Silicon, implanted with a dopant that diffuses roughly like indium, then a model anneal of 45 s at a fixed temperature, ramps not counted. I want the smallest diffusion budget $Dt$, with $D$ the dopant diffusivity and $t$ the time.

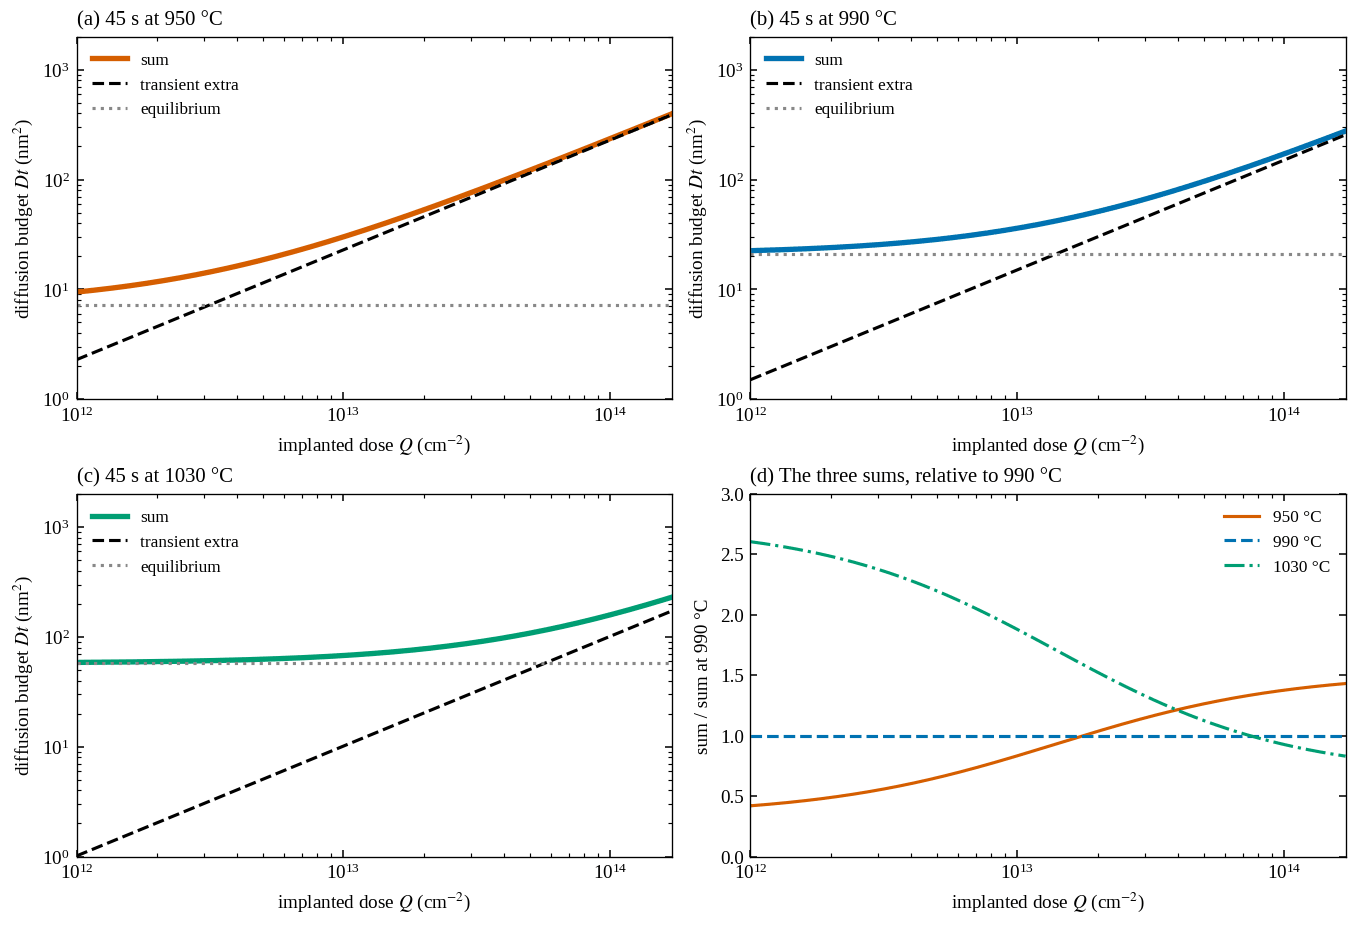

In (d), the lowest curve changes twice as the dose $Q$ grows: orange, then blue, then teal. At high dose the hottest anneal moves the dopant least!

From (a) to (c) the dotted line climbs, as diffusion should. The dashed line sinks.

Idea: the implant leaves a stock of extra silicon interstitials, proportional to $Q$, held in clusters. They speed up the dopant until they have drained to the surface. In all three anneals this finishes within the hold: otherwise the dashed lines would flatten at high dose. Heat raises the dopant's equilibrium diffusivity with 3.58 eV, but equilibrium interstitial transport with 4.97 eV. The supersaturation speeds up both the dopant and the draining, so it nearly cancels. The extra motion over a complete drain should then scale as $\exp(1.39\ \mathrm{eV}/k_BT)$, where $k_BT$ is the thermal energy: hotter means less.

Test, 950 against 1030 °C: $1/k_BT$ drops from 9.487 to 8.905 eV⁻¹, so the extra should shrink by $\exp(1.39\times0.582)\approx2.25$. Dashed lines at $10^{13}$ cm⁻²: about 23 and 10 nm², ratio 2.3. Good.

Now the changeovers, from (a) to (c) alone. With $q=Q/(10^{13}\ \mathrm{cm^{-2}})$ and budgets in nm²:

- 950 = 990 °C: $7+23q=21+15q$, so $q\approx1.8$
- 990 = 1030 °C: $21+15q=58+10q$, so $q\approx7.4$

Both land where the curves in (d) cross the blue line.

So each temperature has its range:

- **950 °C** for light doses, where heating adds more ordinary diffusion than it saves in transient.
- **990 °C** between the changeovers.
- **1030 °C** above them, up to the end of the plot: the smaller transient repays the higher dotted line.

The middle choice is no mere compromise. Where orange and teal meet in (d), the two extremes tie, and the height of that point above blue is what either one costs me over 990 °C.

Cost: the calculation behind this took 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
